Exchange hole of the spin-polarised electron gas: six changes and their effects

THE QUESTION

A fully spin-polarised electron gas at r_s = 4 is described in Hartree–Fock theory. How does its exchange hole respond if we double the density, reverse some spins, change the host material, warm the gas, confine it to a plane, or put a metal gate next to that plane? Each change is answered twice: first by a prediction from the depth of the hole and the number of electrons missing from it, then by calculation.

MODEL AND CONVENTIONS

The electrons occupy one isotropic parabolic band of a model semiconductor, with an assumed effective mass m* = 0.2 mₑ and an assumed relative permittivity ε_r = 10. The donors are smeared into a uniform positive background, and the system is infinite. All numbers on this page belong to this model.

Two electrons repel each other with the energy v(r) = C/r, where C = e²/(4πε₀ε_r). The natural units of length and energy are

a* = ħ²/(m* C) = 2.65 nm,  Ha* = C/a* = 54.4 meV.

The density n defines a radius r₀ through (4π/3)r₀³n = 1, and r_s = r₀/a*.

Unless stated otherwise, the temperature is zero and the state is one Slater determinant of plane waves, in which each spin σ fills a Fermi sphere of radius k_σ = (6π²n_σ)^(1/3). The spin densities n_σ are prescribed rather than found by minimising the energy. In the reference state all spins point up, and k_F denotes its Fermi wave number (6π²n)^(1/3).

Energies are given per electron. The direct (Hartree) energy cancels against the background, which leaves the kinetic energy t and the exchange energy ε_x.

THE HOLE AND ITS SUM RULE

The pair function g(r) is defined so that n g(r) is the mean density of other electrons at a distance r from a given electron. In D dimensions, with isotropic occupation numbers ν_σ(k), the one-particle density matrix of spin σ is

ρ_σ(r) = ∫ dᴰk/(2π)ᴰ ν_σ(k) exp(ik·r),  with ρ_σ(0) = n_σ.

Wick's theorem holds for a determinant and for an ideal gas in the grand-canonical ensemble. It splits the pair density into the product n² and an exchange term between equal spins:

g(r) = 1 − Σ_σ ρ_σ(r)²/n².  (1)

The exchange hole is the missing density h(r) = n[g(r) − 1], which by (1) is nowhere positive. Parseval's theorem turns its integral into one over occupations:

∫ h(r) dᴰr = −(1/n) Σ_σ ∫ dᴰk/(2π)ᴰ ν_σ(k)².  (2)

In a determinant each ν is 0 or 1, so ν² = ν, and the integrals on the right add up to n. This gives the sum rule

n ∫ [g(r) − 1] dᴰr = −1.  (3)

We call the number of missing electrons the content of the hole; by (3) it is one. The exchange energy is the interaction of an electron with its hole, halved so that each pair is counted once:

ε_x = (n/2) ∫ [g(r) − 1] v(r) dᴰr.  (4)

Since −h is non-negative and integrates to one, it is a probability distribution. Writing ⟨…⟩ for averages over it, and defining the hole radius R by 1/R = ⟨1/r⟩, we have for the Coulomb interaction

ε_x = −(C/2)⟨1/r⟩ = −C/(2R).  (5)

At fixed C, a change that draws the hole inward therefore makes ε_x more negative, and one that spreads it makes ε_x less negative.

THE REFERENCE STATE

Integration over a Fermi sphere gives ρ_σ(r) = n_σ f(k_σ r), with

f(x) = 3j₁(x)/x = 3(sin x − x cos x)/x³ = 1 − x²/10 + …,

where jₗ denotes a spherical Bessel function. With one spin species, (1) becomes

g(r) = 1 − 9[j₁(k_F r)/(k_F r)]² = (k_F r)²/5 + ….  (6)

Thus g(0) = 0, and the depth of the hole, −h(0), is the full density n.

For the energy we need ∫₀^∞ x f(x)² dx. The integrand is the derivative of −(9/4)(j₀² + j₁²), so the integral is 9/4. With n = k_F³/(6π²),

⟨1/r⟩ = (4πn/k_F²)(9/4) = 3k_F/(2π),

ε_x = −3Ck_F/(4π) = −0.577 Ha*/r_s,  (7)

where the last form uses k_F r₀ = (9π/2)^(1/3). The kinetic energy is t = (3/5)E_F, with E_F = ħ²k_F²/(2m*). The reference values are:

n = 2.01 × 10¹⁷ cm⁻³
r₀ = 10.6 nm
k_F = 0.228 nm⁻¹
R = 9.17 nm
ε_x = −7.85 meV
t = 5.97 meV

A simpler hole serves for estimates. Since g ≥ 0, the missing density cannot exceed n. Moving missing density inward raises ⟨1/r⟩, so among holes of content one with 0 ≤ g ≤ 1 the largest ⟨1/r⟩ belongs to a completely empty sphere of radius r₀. That sphere has ⟨1/r⟩ = 3/(2r₀), while the hole (6) has 1.15/r₀.

CHANGE 1: DOUBLE THE DENSITY

The host and the full polarisation are kept.

Prediction. The depth of the hole equals n, so it doubles. The content stays one, so the volume of the hole must halve. By (6) the shape is a fixed function of k_F r, and every length of the hole therefore shrinks by 2^(−1/3). By (5), ε_x becomes more negative by the factor 2^(1/3), a gain in magnitude of 26.0 %.

Calculation. The new state has r_s = 3.17 and k_F = 0.288 nm⁻¹. Equation (7) gives R = 7.28 nm and ε_x = −9.90 meV. The value g(0) stays zero, while the coefficient k_F²/5 of r² in (6) grows by 2^(2/3), so the walls of the hole are steeper.

The kinetic energy also grows by 2^(2/3), to 9.47 meV. This outweighs the gain in exchange: t + ε_x rises from −1.89 meV to −0.425 meV.

CHANGE 2: REVERSE A FRACTION p OF THE SPINS

The total density is kept, so n↑ = (1 − p)n and n↓ = pn, with 0 < p ≤ 1/2.

Prediction. An electron digs its hole in the population of its own spin. Both populations are now thinner than the original one, so both kinds of hole are shallower. Each still has content one, because the step from (2) to (3) works for each spin separately. Both must therefore be wider than the reference hole, and ε_x becomes less negative. At p = 1/2 each population has half the original density, which is Change 1 run backwards: |ε_x| should fall by the factor 2^(−1/3).

Calculation. Equation (1) gives

g(r) = 1 − (1 − p)² f(k↑r)² − p² f(k↓r)²,

with k↑ = (1 − p)^(1/3) k_F and k↓ = p^(1/3) k_F. At the origin g(0) = 2p(1 − p). For parallel spins alone the pair function is 1 − f(k_σ r)², which starts as (k_σ r)²/5, and for opposite spins it is 1. The filling of the hole at r = 0 thus comes from pairs of opposite spin.

Each population has the exchange energy (7) and the kinetic energy (3/5)ħ²k_σ²/(2m*) with its own Fermi wave number. Weighting by the fractions 1 − p and p gives

ε_x(p) = ε_x(0) [(1 − p)^(4/3) + p^(4/3)],
t(p) = t(0) [(1 − p)^(5/3) + p^(5/3)].

p | g(0) | R (nm) | ε_x (meV) | t + ε_x (meV)
0 | 0 | 9.17 | −7.85 | −1.89
0.1 | 0.18 | 10.0 | −7.19 | −2.06
1/2 | 1/2 | 11.5 | −6.23 | −2.48

The last row is the unpolarised gas. Its pair function is g = 1 − (9/2)[j₁(x)/x]², where x = (3π²n)^(1/3) r contains its own Fermi wave number. Its exchange energy is smaller in magnitude by 20.6 %, as predicted.

At r_s = 4 the unpolarised determinant has the lower total energy, because it saves more kinetic energy than it loses in exchange. The two determinants are degenerate when t(0)(1 − 2^(−2/3)) = |ε_x(0)|(1 − 2^(−1/3)), that is, when |ε_x(0)|/t(0) = 1 + 2^(−1/3). This ratio is proportional to r_s and equals 1.32 in the reference state. The crossing therefore lies at r_s = 5.45, and beyond it the fully polarised determinant is the lower of the two.

CHANGE 3: CHANGE THE HOST

We double either the permittivity or the effective mass, at fixed n and full polarisation.

Prediction. Equation (1) is built from the occupations and contains neither C nor m*. The hole is therefore unchanged, and so is R. In (5), doubling ε_r halves C and with it |ε_x|. Doubling m* changes nothing in (5), so ε_x stays the same although r_s doubles.

Calculation. In the last form of (7) both r_s and the energy unit change, since a* ∝ ε_r/m* and Ha* ∝ m*/ε_r².

Host | r_s | Ha* (meV) | ε_x (meV) | t (meV)
reference | 4 | 54.4 | −7.85 | 5.97
ε_r doubled | 2 | 13.6 | −3.93 | 5.97
m* doubled | 8 | 109 | −7.85 | 2.98

Both rows confirm the prediction. A change of r_s does not by itself fix the sign of the response in meV: lowering r_s by compression strengthened exchange in Change 1, whereas lowering it through ε_r weakens exchange here. Doubling m* carries the gas past the crossing at r_s = 5.45, and it does so by halving t at fixed ε_x.

CHANGE 4: WARM THE GAS

Density and full polarisation are kept. The determinant is replaced by the grand-canonical state of the ideal gas, with ν(k) = 1/{exp[(ħ²k²/(2m*) − μ)/(k_B T)] + 1} and chemical potential μ. We take θ = k_B T/E_F = 0.1, which is T = 11.5 K, and ask for the depth, the width and the content of the hole.

Prediction. The depth is unchanged, because ρ(0) = n for any occupations and so g(0) = 0. Expanding the exponential in ρ(r) gives g(r) = K²r²/3 + …, where K² is the mean of k² over the occupied states. The filled sphere has the smallest K² at a given density, so warming raises K² and narrows the hole near the origin.

The content W falls below one, since ν² < ν in (2) when 0 < ν < 1. The size of the loss follows from ν(1 − ν) = k_B T ∂ν/∂μ:

1 − W = (k_B T/n)(∂n/∂μ) at fixed T.  (8)

At zero temperature n ∝ μ^(3/2) and μ = E_F. To first order in θ, therefore, 1 − W = 3θ/2 = 0.150.

Calculation. Put u = k/k_F and z = μ/E_F, so that ν = 1/{exp[(u² − z)/θ] + 1}. The condition of fixed density, 3∫₀^∞ u²ν du = 1, gives z = 0.992. Equation (2) then gives

W = 3∫₀^∞ u²ν² du = 0.851.

The loss is 0.149, against the predicted 0.150. The coefficient of (k_F r)² in g is ∫₀^∞ u⁴ν du = 0.208, which exceeds its zero-temperature value of 1/5 by 4.0 %.

The levels are occupied independently, each with variance ν(1 − ν). Hence 1 − W is the variance of the electron number divided by its mean, and in this ensemble the hole falls short of one electron by just that ratio.

CHANGE 5: CONFINE THE GAS TO A PLANE

We return to zero temperature and take a fully polarised sheet of zero thickness in the same host, neutralised by a uniform background in its plane. Its areal density n₂ is fixed by πr₀²n₂ = 1 with the same r₀, so r_s is unchanged and n₂ = 2.84 × 10¹¹ cm⁻².

Prediction. The sum rule holds in any dimension, so the empty sphere becomes an empty disc of the same radius. The fraction of the missing electron within a distance r < r₀ is (r/r₀)² for the disc and (r/r₀)³ for the sphere. The disc thus holds more of it close to the centre, and its ⟨1/r⟩ is 2/r₀ instead of 3/(2r₀). We expect a more negative ε_x, with 4/3 as an estimate of the factor.

Calculation. The Fermi disc has the radius k₂ = √(4πn₂) = 2/r₀. Integration over it gives ρ(r) = 2n₂J₁(x)/x, with x = k₂r and J₁ the Bessel function of first order, so

g(r) = 1 − 4[J₁(x)/x]² = x²/4 + ….

For an unpolarised sheet (1) gives 1 − 2[J₁(x)/x]² instead, with x = r√(2πn₂) and g(0) = 1/2.

By the convolution theorem, the Fourier transform of −h = ρ²/n₂ at wave vector q is the overlap of two Fermi discs displaced by q, divided by the area of one. With y = q/(2k₂) this is

A(y) = (2/π)[arccos y − y√(1 − y²)]

for y ≤ 1, and zero beyond. The value A(0) = 1 is the sum rule (3) again. In the plane the transform of C/r is 2πC/q, so (4) becomes

ε_x = −(1/2) ∫ d²q/(2π)² (2πC/q) A = −Ck₂ ∫₀¹ A(y) dy = −4Ck₂/(3π).  (9)

This is −0.849 Ha*/r_s, or −11.5 meV, and the hole radius is R = 6.23 nm. The factor relative to the reference state is 1.47. The estimate had the right sign and fell short in size. The result also exceeds in magnitude the value 3C/(4r₀) = 10.2 meV of the empty sphere, so no three-dimensional exchange hole of content one (0 ≤ g ≤ 1) could match it at this r_s.

CHANGE 6: PUT A GATE NEXT TO THE SHEET

An ideal conducting plane is placed parallel to the sheet of Change 5 at a distance d, with the host filling all space outside the conductor. Each electron has an image of opposite charge at a distance 2d from the sheet, so the pair interaction becomes

v(r) = C/r − C/√(r² + 4d²).

We keep ε_x as the pair term (4). The electrostatic energy of the mean charge distribution and the attraction of each electron to its own image are not part of it.

Prediction. The gate preserves translation symmetry in the plane, and the same Fermi disc is filled, so the hole is unchanged. The interaction is reduced at every r but stays positive. Hence ε_x rises and remains negative. By (4) the shift is

Δε_x = (C/2)⟨1/√(r² + 4d²)⟩ < C/(4d).

For a distant gate the whole hole lies at nearly the distance 2d from the image. Its content is one, so Δε_x approaches C/(4d) whatever its shape.

Calculation. The transform of the image term is −(2πC/q)exp(−2qd). Inserting it in the integral (9) gives

Δε_x = Ck₂ ∫₀¹ A(y) exp(−4k₂dy) dy.

d (nm) | C/(4d) (meV) | Δε_x (meV) | ε_x (meV)
5 | 7.20 | 4.97 | −6.58
10 | 3.60 | 3.00 | −8.54
40 | 0.900 | 0.862 | −10.7

Each shift lies below its bound, and the ratio of shift to bound rises from 0.69 in the first row to 0.96 in the last. For k₂d ≫ 1 the exponential selects small y, where A = 1 − 4y/π + …, so that

Δε_x = [C/(4d)] [1 − 1/(πk₂d) + …].

The leading term comes from A(0), that is, from the sum rule, and the shape of the hole enters in the next term. At d = 40 nm these two terms give 0.862 meV.

THE RESPONSES SIDE BY SIDE

The gate is compared with the ungated sheet, and every other row with the reference state.

Change | g(0) | Hole radius R | Change of |ε_x|
density doubled | 0 | smaller | +26.0 %
half the spins reversed | 1/2 | larger | −20.6 %
ε_r doubled | 0 | same | −50.0 %
m* doubled | 0 | same | none
sheet at the same r_s | 0 | smaller | +47.0 %
gate at 10 nm | 0 | same | −26.0 %

In all these rows the hole contains one electron. Density, polarisation and dimension act on ε_x by redistributing that electron, while permittivity and gate act by changing the interaction with it. Warming removes the premise ν² = ν of the sum rule, and at θ = 0.1 it lowers the content to 0.851.

Compared with the reference state at r_s = 4, the hole is narrower at twice the density, and wider but half as deep with half the spins reversed, as the curves of g(r) at zero temperature in the same host show. The curve of the sheet stays close to the reference curve and even rises a little more slowly. Its smaller hole radius, 6.23 nm against 9.17 nm, therefore comes from averaging over a plane, which gives short distances more weight than averaging over a volume.

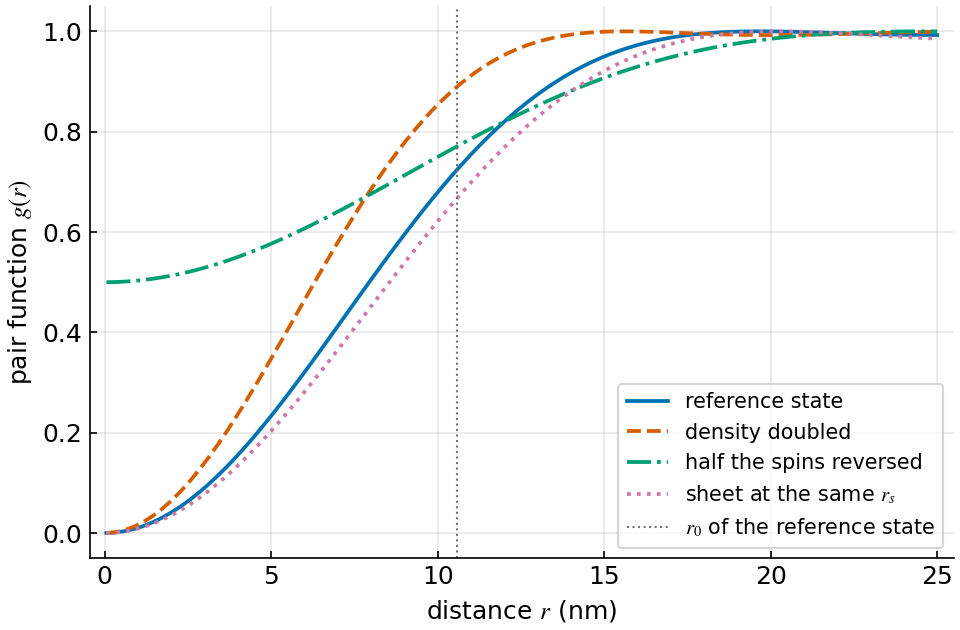

